Dear colleague,

When a (001) silicon wafer is loaded along its ⟨110⟩ directions, the elastic constants tabulated for the cube axes have to be re-expressed in the axes of the load. Two 6×6 matrices, the Bond matrices M and N, do this for stress and strain, and through them for stiffness and compliance. I derive them below, specialise them to a turn about the wafer normal, and put in the silicon constants.

1. PREMISES AND CONVENTIONS

The crystal is homogeneous, the strains are small, and stress is linear in strain. The stress tensor σ_ij and the strain tensor ε_ij are symmetric. The stress derives from an energy density u that is quadratic in strain, so that du = σ_ij dε_ij. Repeated lower-case indices are summed from 1 to 3.

The old axes have orthonormal unit vectors e_1, e_2, e_3, and the new axes have e'_1, e'_2, e'_3. The material stays where it is and the axes turn. The direction cosines are

a_ij = e'_i · e_j,

with the new axis first. Both sets are orthonormal, so a_ik a_il = δ_kl. The tensors transform as

σ'_ij = a_ik a_jl σ_kl,   ε'_ij = a_ik a_jl ε_kl.   (1)

The Voigt index I stands for a pair: 1 = 11, 2 = 22, 3 = 33, 4 = 23, 5 = 13, 6 = 12. The stress and strain columns are

s = (σ_11, σ_22, σ_33, σ_23, σ_13, σ_12)ᵀ,
e = (ε_11, ε_22, ε_33, 2ε_23, 2ε_13, 2ε_12)ᵀ.

The strain column carries engineering shears, which are twice the tensor shears. With this choice each shear pair, which occurs twice in the double sum, is counted correctly:

σ_ij ε_ij = sᵀe.   (2)

Stiffness C and compliance S are defined by s = C e and e = S s, with S = C⁻¹. By the same counting as in (2), du = sᵀde, so s_I = ∂u/∂e_I and C_IJ = ∂²u/∂e_I∂e_J. The order of differentiation does not matter, hence C is symmetric, and so is S.

2. THE STRESS MATRIX M

Write out the double sum in (1). A term with k = l occurs once. The terms (k,l) and (l,k) with k ≠ l multiply the same stress component, so their coefficients add. The result is s' = M s. For the normal components, I = i = 1, 2, 3, the row of M is

[ a_i1²   a_i2²   a_i3²   2a_i2a_i3   2a_i1a_i3   2a_i1a_i2 ].   (3a)

For the shear components, I = 4, 5, 6 with (i,j) = (2,3), (1,3), (1,2), the row is

[ a_i1a_j1   a_i2a_j2   a_i3a_j3   a_i2a_j3+a_i3a_j2   a_i1a_j3+a_i3a_j1   a_i1a_j2+a_i2a_j1 ].   (3b)

Every entry is quadratic in the direction cosines.

3. THE STRAIN MATRIX N

The tensor strains obey the same law as the stresses, so the column of tensor strains also transforms with M. The column e differs from it by the diagonal matrix W = diag(1, 1, 1, 2, 2, 2). Removing the factors, rotating, and restoring them gives e' = N e with

N = W M W⁻¹.   (4)

Compared with M, the upper right 3×3 block is halved, the lower left block is doubled, and the two diagonal blocks are unchanged.

A second relation between N and M follows from the double contraction of stress and strain. By (1) and the orthonormality of a,

σ'_ij ε'_ij = a_ik a_jl a_im a_jn σ_kl ε_mn = δ_km δ_ln σ_kl ε_mn = σ_kl ε_kl.

In Voigt form, by (2), this says s'ᵀe' = sᵀe, that is, sᵀMᵀN e = sᵀe. It holds for every s and every e, so

MᵀN = 1,   N = (M⁻¹)ᵀ.   (5)

Two forms used below are N⁻¹ = Mᵀ and M⁻¹ = Nᵀ.

4. STIFFNESS AND COMPLIANCE

Start from the law in the old axes and replace each column by its new counterpart:

s' = M s = M C e = M C N⁻¹ e' = M C Mᵀ e',
e' = N e = N S s = N S M⁻¹ s' = N S Nᵀ s'.

Both hold for arbitrary columns e' and s', so

C' = M C Mᵀ,   S' = N S Nᵀ.   (6)

Stiffness therefore goes with M, the matrix of stress, and compliance with N, the matrix of strain.

5. THE CUBIC STIFFNESS MATRIX

The form of C in the cube axes follows from (6) as well. A rotation that carries the crystal into itself must give C' = C. A cubic crystal has twofold axes along the cube edges and threefold axes along the cube diagonals.

For the half turn about e_3, a = diag(−1, −1, 1) and (3) gives M = diag(1, 1, 1, −1, −1, 1). Then C'_IJ is C_IJ times the product of the I-th and J-th diagonal entries. Where this product is −1, C_IJ must vanish. This removes every element with one index in {4, 5} and the other in {1, 2, 3, 6}.

For the half turn about e_1, M = diag(1, 1, 1, 1, −1, −1). This removes every element with one index in {5, 6} and the other in {1, 2, 3, 4}. What remains is the upper left 3×3 block together with C44, C55 and C66.

The threefold turn about [111] with e'_1 = e_2, e'_2 = e_3, e'_3 = e_1 gives

s' = (σ_22, σ_33, σ_11, σ_13, σ_12, σ_23)ᵀ.

It permutes 1, 2, 3 cyclically, and likewise 4, 5, 6. Hence C11 = C22 = C33, C12 = C23 = C13 and C44 = C55 = C66. Three constants are left:

C =
[ C11  C12  C12   0    0    0  ]
[ C12  C11  C12   0    0    0  ]
[ C12  C12  C11   0    0    0  ]
[  0    0    0   C44   0    0  ]
[  0    0    0    0   C44   0  ]
[  0    0    0    0    0   C44 ]   (7)

6. A TURN ABOUT THE WAFER NORMAL

Let e_1, e_2, e_3 point along [100], [010], [001]. Turn the axes by θ about [001], from [100] towards [010]. With c = cos θ and s = sin θ (from here on s is this sine),

e'_1 = (c, s, 0),   e'_2 = (−s, c, 0),   e'_3 = (0, 0, 1).

These are the rows of a. Inserting them in (3) gives

M =
[  c²   s²   0   0   0   2cs   ]
[  s²   c²   0   0   0  −2cs   ]
[  0    0    1   0   0    0    ]
[  0    0    0   c  −s    0    ]
[  0    0    0   s   c    0    ]
[ −cs   cs   0   0   0  c²−s²  ]   (8)

Call the I-th row m_I. Then (6) reads C'_IJ = m_I C m_Jᵀ. From (7), the columns needed are

C m_1ᵀ = (C11c²+C12s², C12c²+C11s², C12, 0, 0, 2csC44)ᵀ,
C m_2ᵀ = (C11s²+C12c², C12s²+C11c², C12, 0, 0, −2csC44)ᵀ,
C m_6ᵀ = (−cs(C11−C12), cs(C11−C12), 0, 0, 0, (c²−s²)C44)ᵀ.

Define the combination A = C11 − C12 − 2C44, and use c⁴ + s⁴ = 1 − 2c²s² and (c²−s²)² = 1 − 4c²s². Multiplying from the left with the rows gives

C'11 = (c⁴+s⁴)C11 + 2c²s²C12 + 4c²s²C44 = C11 − 2c²s²A,
C'12 = 2c²s²C11 + (c⁴+s⁴)C12 − 4c²s²C44 = C12 + 2c²s²A,
C'66 = 2c²s²(C11−C12) + (c²−s²)²C44 = C44 + 2c²s²A,
C'16 = −cs(c²−s²)(C11−C12) + 2cs(c²−s²)C44 = −cs(c²−s²)A.

The second row gives C'22 = C'11 and C'26 = −C'16. With 2cs = sin 2θ and c²−s² = cos 2θ,

C'11 = C11 − ½A sin²2θ,
C'12 = C12 + ½A sin²2θ,
C'66 = C44 + ½A sin²2θ,
C'16 = −¼A sin 4θ.   (9)

For the remaining elements, C m_3ᵀ = (C12, C12, C11, 0, 0, 0)ᵀ, so C'13 = C'23 = C12, C'33 = C11 and C'36 = 0. Rows 4 and 5 of M mix the two out-of-plane shears alone. They give C'44 = C'55 = (c²+s²)C44 = C44 and C'45 = csC44 − csC44 = 0, with no coupling to the other indices.

Two sums in (9) do not depend on θ and serve as checks on a rotated matrix:

C'11 + C'12 = C11 + C12,   C'66 − C'12 = C44 − C12.

7. AXES ALONG ⟨110⟩

The direction [110] lies halfway between [100] and [010], so θ = π/4. The new axes are e'_1 along [110], e'_2 along [−110] and e'_3 along [001]. Now sin²2θ = 1 and sin 4θ = 0, and (9) becomes

C'11 = C'22 = (C11 + C12 + 2C44)/2,
C'12 = (C11 + C12 − 2C44)/2,
C'66 = (C11 − C12)/2,
C'16 = C'26 = 0.   (10)

The full matrix in the wafer axes is

C' =
[ C'11  C'12  C12   0    0    0   ]
[ C'12  C'11  C12   0    0    0   ]
[ C12   C12   C11   0    0    0   ]
[  0     0     0   C44   0    0   ]
[  0     0     0    0   C44   0   ]
[  0     0     0    0    0   C'66 ]

It has the zeros of (7) but six different constants instead of three. Putting C'11, C'12 and C44 into the three-constant form (7) would describe a different crystal unless A = 0.

8. COMPLIANCE AND YOUNG'S MODULUS

A bar pulled along [110] with free sides has one nonzero stress, so its response is read from S'. First invert (7). Its upper left block multiplies (1, 1, 1)ᵀ by C11 + 2C12 and (1, −1, 0)ᵀ by C11 − C12. The inverse block multiplies the same vectors by the reciprocals:

S11 + 2S12 = 1/(C11 + 2C12),   S11 − S12 = 1/(C11 − C12).

With D = (C11 − C12)(C11 + 2C12), the solution is

S11 = (C11 + C12)/D,   S12 = −C12/D,   S44 = 1/C44.   (11)

Next take N at θ = π/4. By (4) and (8), its first two rows are (½, ½, 0, 0, 0, ½) and (½, ½, 0, 0, 0, −½), and its third row is (0, 0, 1, 0, 0, 0). Then S' = N S Nᵀ gives

S'11 = ½(S11 + S12) + ¼S44 = C11/(2D) + 1/(4C44),
S'12 = ½(S11 + S12) − ¼S44 = C11/(2D) − 1/(4C44),
S'13 = S12 = −C12/D.   (12)

For a stress p along [110] the strains are ε'_11 = S'11 p, ε'_22 = S'12 p and ε'_33 = S'13 p. Young's modulus along [110] is E[110] = 1/S'11, and the Poisson ratio for the in-plane contraction is −S'12/S'11. Along [100] the modulus is E[100] = 1/S11.

9. THE SILICON WAFER IN NUMBERS

The compiled values of Oses 2018, for which no temperature is stated, are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. They give A = −57.32 GPa. Since A is negative, (9) makes C'11 largest, and C'12 and C'66 smallest, at θ = π/4. Equation (10) gives, for axes along ⟨110⟩,

C'11 = 194.3 GPa,
C'12 = 35.28 GPa,
C'66 = 50.85 GPa,

while C'33 = C11, C'13 = C'23 = C12 and C'44 = C'55 = C44 keep their cube-axis values.

The stiffness elements C'11, C'12, C'66 and C'16 from (9) are plotted against the angle θ about the wafer normal, with C11, C12 and C44 fixed at the silicon values above. At 45°, where e'_1 lies along [110], C'11 peaks while C'12 and C'66 reach their minima. C'16 passes through zero there, but not at the angles between [100] and [110].

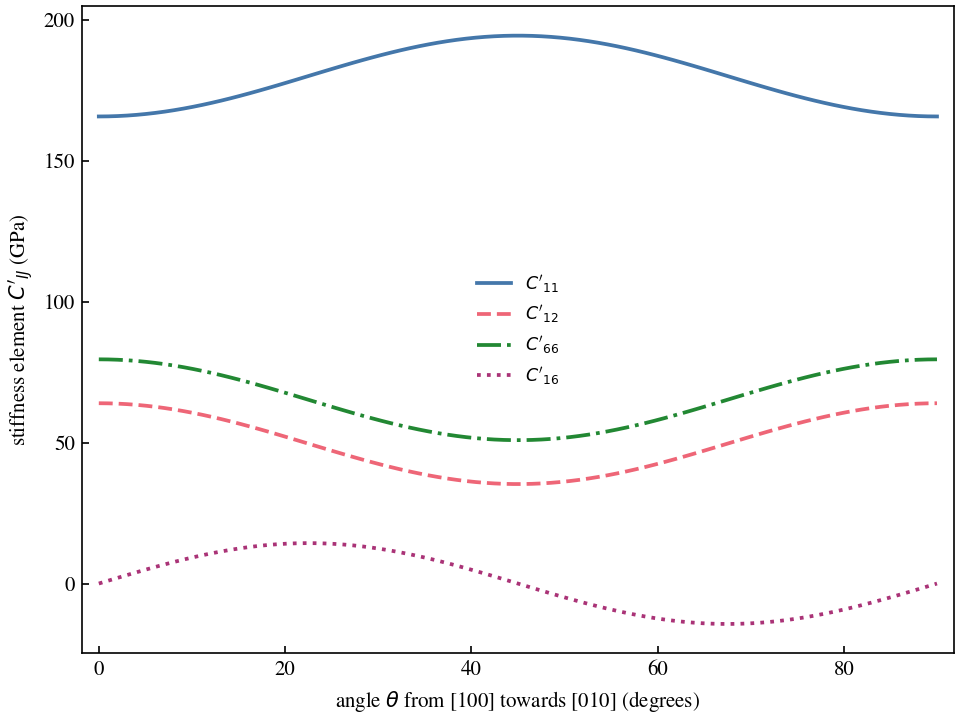

From (11) and (12), E[110] = 169.0 GPa against E[100] = 130.0 GPa, and the in-plane Poisson ratio for a pull along [110] is 0.0625.

Now pull a bar cut along [110] with p = 100 MPa, its side faces free. The strains are

along [110]: 5.92 × 10⁻⁴,
along [−110]: −3.70 × 10⁻⁵,
along [001]: −2.14 × 10⁻⁴.

The bar contracts less in the wafer plane than along the normal. Putting these strains back into C' returns the stress along the bar,

C'11 ε'_11 + C'12 ε'_22 + C12 ε'_33 = 100 MPa,

and zero stress on both pairs of side faces, as the loading requires.